# Appendix: Transmittance and reflectance of an incoherent thick slab

## Premises and conventions

A homogeneous, nonmagnetic slab of thickness $d$ has plane parallel faces and vacuum on both sides. A plane wave of vacuum wavelength $\lambda$ falls on it at normal incidence. Fields vary as $e^{-i\omega t}$, and the complex index is $N=n+ik$ with $n>0$ and $k\ge 0$. If the crystal is uniaxial, its optic axis is normal to the faces, so that one index $N$ governs the wave.

A wave that crosses the slab once acquires the factor

$$p=e^{2\pi iNd/\lambda},\qquad |p|^2=e^{-\alpha d}\equiv x,\qquad \alpha=\frac{4\pi k}{\lambda}.$$

Here $\alpha$ is the absorption coefficient of the intensity. The factor for a round trip is

$$z=p^2=x\,e^{i\varphi},\qquad \varphi=\frac{4\pi nd}{\lambda}.$$

The detector records the mean of the intensity over $\varphi$, with equal weight on an interval of $2\pi$. The interface coefficients and $x$ are constant during this averaging. Angle brackets denote the mean.

## Coefficients of one face

In a medium of index $N$ the magnetic field is proportional to $+NE$ for a forward wave and to $-NE$ for a backward wave. Let $r$ and $t$ be the amplitude coefficients of the electric field for incidence from vacuum. Continuity of the tangential electric and magnetic fields gives

$$1+r=t,\qquad 1-r=Nt,$$

and therefore

$$r=\frac{1-N}{1+N},\qquad t=\frac{2}{1+N}.$$

For incidence from inside the slab the conditions are $1+r'=t'$ and $N(1-r')=t'$. They give

$$r'=-r,\qquad t'=\frac{2N}{1+N},\qquad tt'=\frac{4N}{(1+N)^2}=1-r^2 .$$

The reflectance of one face is

$$R=|r|^2=\frac{(n-1)^2+k^2}{(n+1)^2+k^2}.$$

Since $n>0$, the numerator is smaller than the denominator, and $R<1$.

## Airy sums

A transmitted partial wave enters through the first face, crosses the slab, makes $m$ round trips and leaves through the second face. Each round trip contributes two internal reflections and the factor $z$, hence $r'^2z=r^2z$. Because $|r^2z|=Rx<1$, the sum over $m$ converges:

$$t_s=(1-r^2)\,p\sum_{m=0}^{\infty}(r^2z)^m=\frac{(1-r^2)\,p}{1-r^2z}.$$

The reflected field consists of the direct reflection and the waves that return through the first face after $m+1$ round trips:

$$r_s=r-r(1-r^2)\,z\sum_{m=0}^{\infty}(r^2z)^m=\frac{r(1-z)}{1-r^2z}.$$

The minus sign comes from $r'=-r$. Both outer media are vacuum, so the transmitted and reflected fractions of the power are $|t_s|^2$ and $|r_s|^2$.

## Phase average

The squared modulus of the transmitted series is a double sum:

$$|t_s|^2=|1-r^2|^2\,x\sum_{m,l}r^{2m}(r^*)^{2l}x^{m+l}e^{i(m-l)\varphi}.$$

The moduli of its terms are independent of $\varphi$ and have a finite sum, so the mean may be taken term by term. The mean of $e^{i(m-l)\varphi}$ is 1 for $m=l$ and 0 otherwise. A geometric series in $R^2x^2$ remains:

$$T\equiv\langle|t_s|^2\rangle=\frac{|1-r^2|^2\,x}{1-R^2x^2}.$$

In the series for $r_s$ the direct term is independent of $\varphi$, and the others carry $e^{i(m+1)\varphi}$. All cross terms average to zero, so that

$$R_{\rm tot}\equiv\langle|r_s|^2\rangle=R+\frac{R\,|1-r^2|^2x^2}{1-R^2x^2}=R\,(1+Tx).$$

## Reduction for weak absorption

The numerator of $T$ is next expressed through $R$. From the interface formulas,

$$|1-r^2|^2=\frac{16(n^2+k^2)}{[(n+1)^2+k^2]^2},\qquad 1-R=\frac{4n}{(n+1)^2+k^2},$$

and division gives

$$|1-r^2|^2=(1-R)^2\left(1+\frac{k^2}{n^2}\right).$$

For $k\ll n$ the last bracket is replaced by 1. The results are

$$\boxed{T=\frac{(1-R)^2e^{-\alpha d}}{1-R^2e^{-2\alpha d}},\qquad R_{\rm tot}=R\left[1+Te^{-\alpha d}\right].}$$

Expanded in powers of $R^2x^2$, this $T$ is the sum of the intensities $(1-R)^2x\,(Rx)^{2m}$ of the separate partial waves.

If $R$ is to be computed from $n$ alone, its dependence on $k$ must also be dropped. With $R_0=(n-1)^2/(n+1)^2$ the difference is

$$R-R_0=\frac{4nk^2}{(n+1)^2[(n+1)^2+k^2]}.$$

Since $4n\le(n+1)^2$, the relative change $(R-R_0)/R_0$ is at most $k^2/(n-1)^2$. The replacement of $R$ by $R_0$ therefore adds the premise $k\ll|n-1|$.

The absorbed fraction follows from the boxed formulas:

$$A=1-T-R_{\rm tot}=1-R-T(1+Rx)=1-R-\frac{(1-R)^2x}{1-Rx}=\frac{(1-R)(1-x)}{1-Rx}.$$

It vanishes at $x=1$ and is positive for $0<x<1$.

Without loss, $k=0$ and $x=1$, and the transmittance becomes

$$T_0=\frac{(1-R_0)^2}{1-R_0^2}=\frac{1-R_0}{1+R_0}=\frac{(n+1)^2-(n-1)^2}{(n+1)^2+(n-1)^2}=\frac{2n}{n^2+1}.$$

## Absorption coefficient from a transmittance

Let $T>0$ and $0<R<1$ be known. Multiplying the boxed formula for $T$ by its denominator gives a quadratic equation for $x=e^{-\alpha d}$:

$$TR^2x^2+(1-R)^2x-T=0.$$

The product of its roots is $-1/R^2$, so one root is positive and one is negative. The positive root, with its numerator rationalised, is

$$x=\frac{2T}{(1-R)^2+\sqrt{(1-R)^4+4R^2T^2}},\qquad \alpha=-\frac{\ln x}{d}.$$

The logarithmic slope of the transmittance is

$$\frac{d\ln T}{d\ln x}=\frac{1+R^2x^2}{1-R^2x^2}\ge 1 .$$

Thus $T$ increases with $x$, and $\alpha\ge0$ requires $T\le(1-R)/(1+R)$. The slope also shows that a deviation of $\ln T$ produces a deviation of $\ln x$ that is no larger.

If the internal reflections are left out, $T$ is equated to $(1-R)^2x$, and the estimate is $\alpha_1=d^{-1}\ln[(1-R)^2/T]$. Inserting the boxed $T$ gives

$$\alpha-\alpha_1=-\frac{1}{d}\ln\left(1-R^2x^2\right)>0,$$

so the single-pass estimate lies below $\alpha$.

## Average over a finite spectral band

Let the source have constant spectral density over a band of width $\Delta\sigma$ in the wavenumber $\sigma=1/\lambda$, with $n$, $r$ and $x$ constant in the band. The phase $\varphi=4\pi nd\sigma$ then covers a window of width $\Delta=4\pi nd\,\Delta\sigma$ uniformly. With $q=Rx$ and $\psi=\varphi+2\arg r$, the denominator of $|t_s|^2$ has the expansion

$$\frac{1}{|1-qe^{i\psi}|^2}=\frac{1}{1-q^2}\left[1+2\sum_{m=1}^{\infty}q^m\cos m\psi\right].$$

The mean of $\cos m\psi$ over a window centred at $\psi_0$ is

$$\cos(m\psi_0)\,\frac{\sin(m\Delta/2)}{m\Delta/2}.$$

It vanishes for every $m\ge1$ if $\Delta$ is a whole multiple of $2\pi$, and then the band mean $T_\Delta$ equals $T$. For any other width its modulus is at most $2/(m\Delta)$. Summing $q^m/m$ to $-\ln(1-q)$ and using $q\le R$ gives

$$\left|\frac{T_\Delta}{T}-1\right|\le-\frac{4}{\Delta}\ln(1-q)\le\varepsilon,\qquad \varepsilon=-\frac{4}{\Delta}\ln(1-R).$$

For $\varepsilon<1$ it follows that $|\ln(T_\Delta/T)|\le-\ln(1-\varepsilon)$. By the slope derived above, the error of $\alpha$ from the incomplete phase average is at most $-d^{-1}\ln(1-\varepsilon)$.

## Illustration: a model sapphire plate at the multiphonon edge

The plate is a model of a sapphire wafer cut with its optic axis normal to the faces. Its thickness is 0.1 cm, and the wavelength is 6000 nm. The refractive index is assumed to be 1.6. The transmittance reading, chosen for this exercise, is 0.45, taken with a rectangular band of width 16 cm$^{-1}$.

1. **Face reflectance.** The index gives $R_0=$ 0.05325, which is used for $R$.
2. **Lossless limit.** The formula $2n/(n^2+1)$ gives 0.899. The reading lies below this value, so $\alpha$ is positive.
3. **Root of the quadratic.** The positive root is $x=$ 0.5017.
4. **Absorption coefficient.** With the given thickness, $\alpha=$ 6.90 cm$^{-1}$.
5. **Premises on $k$.** The relation $k=\alpha\lambda/4\pi$ gives $k=$ 3.29 × 10⁻⁴. Both $k/n$ and $k/(n-1)$ are below one thousandth, as the reduction requires.
6. **Power balance.** The total reflectance is $R_{\rm tot}=$ 0.06528, and the absorbed fraction is $A=$ 0.485.
7. **Phase average.** The band covers $\Delta/2\pi=$ 5.12 fringes, and $\varepsilon=$ 0.00680. The resulting error of $\alpha$ is at most 0.068 cm$^{-1}$.
8. **Internal reflections.** Leaving them out would lower $\alpha$ by 0.0071 cm$^{-1}$, which is less than the bound in step 7.

For this model plate, the reading therefore corresponds to an absorption coefficient of 6.90 cm$^{-1}$ at the assumed index.

Both $T$ and $R_{\rm tot}$ fall as $\alpha$ grows, so the absorbed fraction $A$ rises by more than $T$ drops. The three fractions are plotted from the formulas for weak absorption, with the index fixed at 1.6 and the thickness at 0.1 cm. The reading $T=$ 0.45 meets the transmittance curve at $\alpha=$ 6.90 cm$^{-1}$.

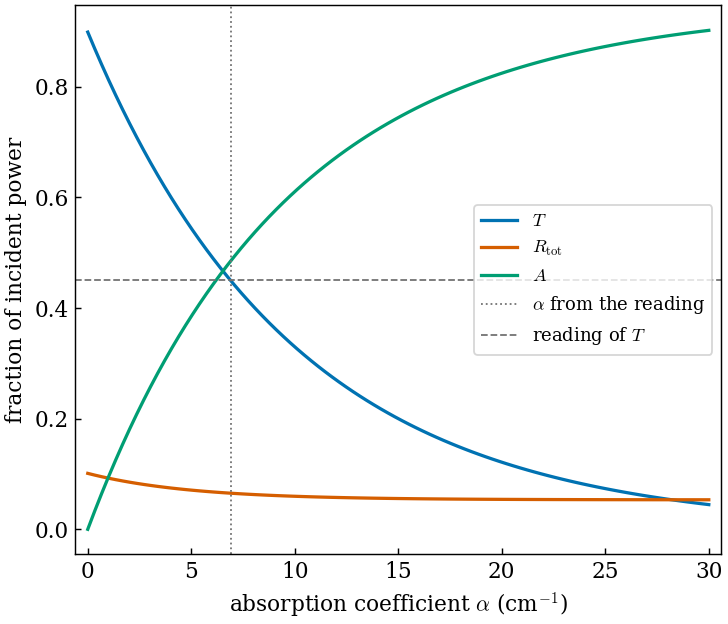

